DINGLE LATE TERMS AND THE HYPERASYMPTOTIC ERROR FOR K_ν

1. Premises and conventions

Take x > 0 and −½ < ν < ½. Put
β = ½ + ν, γ = ½ − ν, so β + γ = 1,
C = 1/[Γ(β)Γ(γ)] = cos(πν)/π (reflection formula).

The function u = √x K_ν(x) obeys u″ = [1 + (ν² − ¼)/x²]u. Its two formal large-x exponentials are e^(−x) and e^x. The difference of their exponents is F = 2x > 0. Define y by
K_ν(x) = √(π/F) e^(−F/2) y(F).

Two known properties of K_ν are used: K_(−ν) = K_ν, and, for ν > −½,
K_ν(x) = √π (x/2)^ν / Γ(ν+½) · ∫₁^∞ e^(−xs) (s² − 1)^(ν−½) ds.

With s = 1 + 2v the integral becomes
(1) y(F) = F^β/Γ(β) · ∫₀^∞ e^(−Fv) [v(1+v)]^(β−1) dv.
Since K_(−ν) = K_ν, (1) also holds with β replaced by γ. The integrand is positive, so y > 0.

Two cases:
• K₀: ν = 0, C = 1/π.
• Airy, z > 0: ν = 1/3, C = 1/(2π), F = (4/3)z^(3/2), and Ai(z) = e^(−F/2) y(F)/(2√π z^(1/4)). This follows from Ai(z) = (1/π)√(z/3) K_(1/3)(F/2).

2. The function reproduces itself

Claim:
(2) y(F) = C ∫₀^∞ e^(−t) y(t) / [t(1 + t/F)] dt.

All integrands below are positive, so Tonelli's theorem permits each exchange of integrals.

Left side. Write F^β = F·F^(−γ) and F^(−γ) = (1/Γ(γ)) ∫₀^∞ e^(−Fs) s^(γ−1) ds. Insert this in (1) and set w = s + v:
y(F) = C F ∫₀^∞ e^(−Fw) g(w) dw,
g(w) = ∫₀^w (w−v)^(γ−1) v^(β−1) (1+v)^(β−1) dv.
With v = wp the powers of w cancel, because γ + β − 1 = 0. Also β − 1 = −γ. Hence
g(w) = ∫₀¹ (1−p)^(γ−1) p^(β−1) (1+wp)^(−γ) dp.

Right side. Use the γ form of (1) for y(t), and
1/(1 + t/F) = F ∫₀^∞ e^(−(F+t)w) dw.
The t integral is ∫₀^∞ t^(γ−1) e^(−t(1+v+w)) dt = Γ(γ)(1+v+w)^(−γ). The right side of (2) is therefore
C F ∫₀^∞ e^(−Fw) { ∫₀^∞ [v(1+v)]^(γ−1) (1+v+w)^(−γ) dv } dw.
Set v = (1−p)/p. Then 1+v = 1/p, 1+v+w = (1+wp)/p and |dv| = dp/p². The total power of p is 2(1−γ) + γ − 2 = −γ = β − 1. The braces equal g(w), which proves (2).

3. Coefficients and remainder

Define, for n = 0, 1, 2, …,
(3) a_n = C ∫₀^∞ e^(−t) t^(n−1) y(t) dt.
Insert (1) and do the t integral first:
a_n = [C Γ(n+β)/Γ(β)] ∫₀^∞ v^(β−1) (1+v)^(−n−1) dv.
The v integral is the beta function Γ(β)Γ(n+γ)/n!, so
(4) a_n = C Γ(n+½+ν) Γ(n+½−ν) / n!, a₀ = 1.
For Airy this is Γ(n+1/6)Γ(n+5/6)/(2π n!). For K₀ it is Γ(n+½)²/(π n!).

In (2) use the finite geometric sum
1/(1+t/F) = Σ_{n<N} (−t/F)^n + (−t/F)^N/(1+t/F).
This gives
(5) y(F) = Σ_{n<N} (−1)^n a_n F^(−n) + R_N(F),
(6) R_N(F) = (−1)^N C F^(−N) ∫₀^∞ e^(−t) t^(N−1) y(t)/(1+t/F) dt.
Since 0 < 1/(1+t/F) < 1, (3) gives
(7) 0 < (−1)^N R_N(F) < a_N F^(−N).

4. Dingle's late terms

Insert (5), at argument t and with M terms, into (3). For n > M each integral converges, and
(8) a_n = C Σ_{k<M} (−1)^k a_k Γ(n−k) + ε_M,
0 < (−1)^M ε_M < C a_M Γ(n−M),
where the bound comes from (7). At fixed M the ratio Γ(n−M)/Γ(n−M+1) = 1/(n−M) tends to zero as n → ∞. Thus
a_n ~ C Σ_k (−1)^k a_k Γ(n−k), n → ∞.
The early coefficients return in the late ones. The prefactor is 1/(2π) for Airy and 1/π for K₀.

5. Iterated re-expansion

Choose integers N₀ > N₁ > … > N_J > 0 and set
m_j = N_(j−1) − N_j (1 ≤ j ≤ J), t₀ = F.

In R_(N₀)(F) replace y(t₁) by its first N₁ terms plus R_(N₁)(t₁). Write R_(N₁)(t₁) by (6), and treat the new y(t₂) in the same way. After J re-expansions
(9) y = H₀ + H₁ + … + H_J + E_J.
Here H₀ = Σ_{n<N₀} (−1)^n a_n F^(−n), and for j ≥ 1
H_j = (−1)^(N₀+…+N_(j−1)) C^j F^(−N₀) Σ_{k<N_j} (−1)^k a_k T_jk,
T_jk = ∫…∫ [Π_{i=1..j} e^(−t_i)/(1+t_i/t_(i−1))] [Π_{i<j} t_i^(m_i−1)] t_j^(N_(j−1)−k−1) dt₁…dt_j.

The error is
(10) E_J = (−1)^(N₀+…+N_J) C^(J+1) F^(−N₀) ∫…∫ [Π_{i=1..J+1} e^(−t_i)/(1+t_i/t_(i−1))] [Π_{i≤J} t_i^(m_i−1)] t_(J+1)^(N_J−1) y(t_(J+1)) dt₁…dt_(J+1).

6. Two-sided bound on the error

Without the denominators, the integral in (10) factorises into gamma functions and, by (3), a_(N_J)/C. Define
(11) B_J = C^J a_(N_J) F^(−N₀) Π_{j=1..J} Γ(m_j).
Then |E_J| = B_J θ_J, with
θ_J = ⟨ Π_{j=0..J} 1/(1+r_j) ⟩, r_j = t_(j+1)/t_j.
The average is over independent variables with these normalised densities:
• t_j, 1 ≤ j ≤ J: e^(−t) t^(m_j−1)/Γ(m_j);
• t_(J+1): C e^(−t) t^(N_J−1) y(t)/a_(N_J).

Each factor is below 1, so θ_J < 1. For a lower bound apply Jensen's inequality twice, first to the convex exponential and then to the concave logarithm:
θ_J ≥ exp(−Σ_j ⟨ln(1+r_j)⟩) ≥ Π_j 1/(1+ρ_j), ρ_j = ⟨r_j⟩.
Hence
(12) B_J Π_{j=0..J} 1/(1+ρ_j) ≤ |E_J| < B_J.

The means are
⟨t_j⟩ = m_j and ⟨1/t_j⟩ = 1/(m_j−1) for j ≤ J and m_j ≥ 2,
⟨t_(J+1)⟩ = a_(N_J+1)/a_(N_J) = [(N_J+½)² − ν²]/(N_J+1).
By independence ρ₀ = ⟨t₁⟩/F and ρ_j = ⟨t_(j+1)⟩/(m_j−1) for j ≥ 1.

7. Exponential rate and the halved lengths

Fix J and let N_j = n_j F with fixed n₀ > … > n_J > 0, where F runs through values that make every N_j an integer. Put μ_j = n_(j−1) − n_j. The ρ_j stay bounded, so (12) gives ln|E_J| = ln B_J + O(1). Stirling's formula in (11) then gives
(13) ln|E_J| = F [ Σ_{j=1..J} μ_j ln μ_j + n_J ln n_J − n₀ ] + O(ln F).
The terms in F ln F cancel because Σμ_j + n_J = n₀.

Choose the lengths one stage at a time, with earlier lengths kept.
• Stage 0: n₀ ln n₀ − n₀ has derivative ln n₀ and a minimum at n₀ = 1. The rate is 1, so the error is e^(−F) up to a power of F.
• Stage j: minimise (n_(j−1)−n) ln(n_(j−1)−n) + n ln n over n. The derivative ln[n/(n_(j−1)−n)] vanishes at n = n_(j−1)/2, and the second derivative is positive.

The lengths are therefore F, F/2, F/4, …, with μ_j = 2^(−j) and n_J = 2^(−J). Using Σ_{j=1..J} j 2^(−j) = 2 − (J+2)2^(−J), (13) becomes
(14) ln|E_J| = −Λ_J F + O(ln F), Λ_J = 1 + 2 ln 2 · (1 − 2^(−J)).

Now let the depth grow with F. Take F = 2^p with p ≥ 2 and J = p − 1, so that N_J = 2 and m_j = F/2^j ≥ 2. Then
Σ m_j = F − 2,
Σ m_j ln m_j = (F−2) ln F − 2F ln 2 + 2(J+2) ln 2.
Stirling's formula, ln Γ(m) = m ln m − m + O(ln m) for m ≥ 2, is applied J times in (11). Since J = O(ln F), the accumulated correction is O(ln²F).

In the lower bound ρ₀ = ½. For 1 ≤ j < J, m_j ≥ 4 and ρ_j = (m_j/2)/(m_j−1) ≤ 2/3. The last mean is ρ_J = a₃/a₂, independent of F. Thus −ln θ_J = O(J), and
(15) ln|E_J| = −(1 + 2 ln 2)F + O(ln²F).
The rate rises from 1 to 1 + 2 ln 2 = 2.386.

This limit belongs to the stage-by-stage choice. If all lengths are varied together at fixed J, (13) is stationary at μ_j = n_J = 1. The function is convex in these variables, so this is its minimum. The lengths are then (J+1)F, JF, …, F, and the rate is J + 1.

8. Illustration: vortex field in a superconducting wiring metal

Model: a straight vortex in an unbounded, isotropic superconducting wiring metal, with its core replaced by a line source. The London equation is
B − λ²∇²B = Φ₀ δ²(r), Φ₀ = h/(2e).
For r > 0 the decaying radial solution is B = A K₀(r/λ). Integration of the London equation over the plane gives total flux Φ₀. From (ρK₀′)′ = ρK₀, with ρK₀′ → −1 at ρ = 0 and → 0 at infinity, ∫₀^∞ ρK₀(ρ)dρ = 1. Hence A = Φ₀/(2πλ²) and
B(r) = [Φ₀/(2πλ²)] √(π/F) e^(−F/2) y(F), F = 2r/λ, ν = 0.

Take an assumed penetration depth λ = 100 nm and a distance r = 400 nm. Then F = 8 and B = 3.67 × 10⁻⁴ T. The halved lengths are N₀ = 8, N₁ = 4, N₂ = 2, with m₁ = 4 and m₂ = 2. All three errors have positive sign by (10). Direct evaluation of K₀ and of the integrals in (9) gives the errors below; the bounds are those of (12).

J = 0: lower bound 4.63 × 10⁻⁵; error E₀ = 4.77 × 10⁻⁵; upper bound 9.27 × 10⁻⁵; field error 1.80 × 10⁻⁸ T.
J = 1: lower bound 5.79 × 10⁻⁸; error E₁ = 6.69 × 10⁻⁸; upper bound 2.04 × 10⁻⁷; field error 2.53 × 10⁻¹¹ T.
J = 2: lower bound 1.32 × 10⁻⁹; error E₂ = 2.06 × 10⁻⁹; upper bound 1.02 × 10⁻⁸; field error 7.77 × 10⁻¹³ T.

In this model the two re-expansions divide the error of the optimally truncated series by 2.32 × 10⁴.

Each re-expansion lowers the error bound and makes it fall more steeply with F, and the three errors found above at F = 8 lie just below their bounds. The curves are the upper bounds B_J of (11) for ν = 0 and the halved lengths F, F/2, F/4, with the gamma functions joining the values at integer lengths.

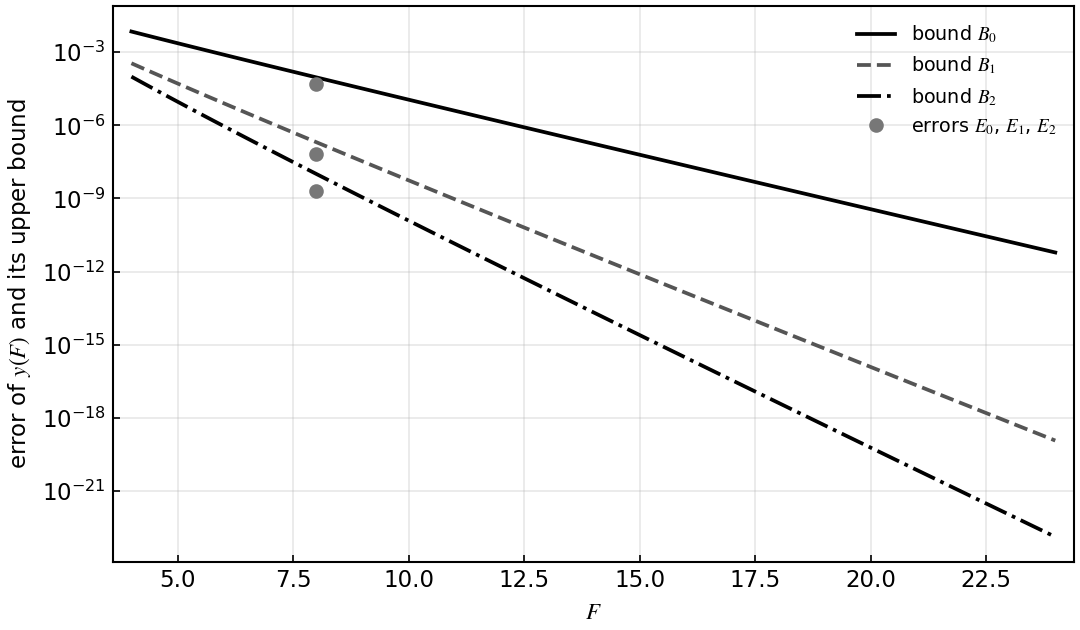

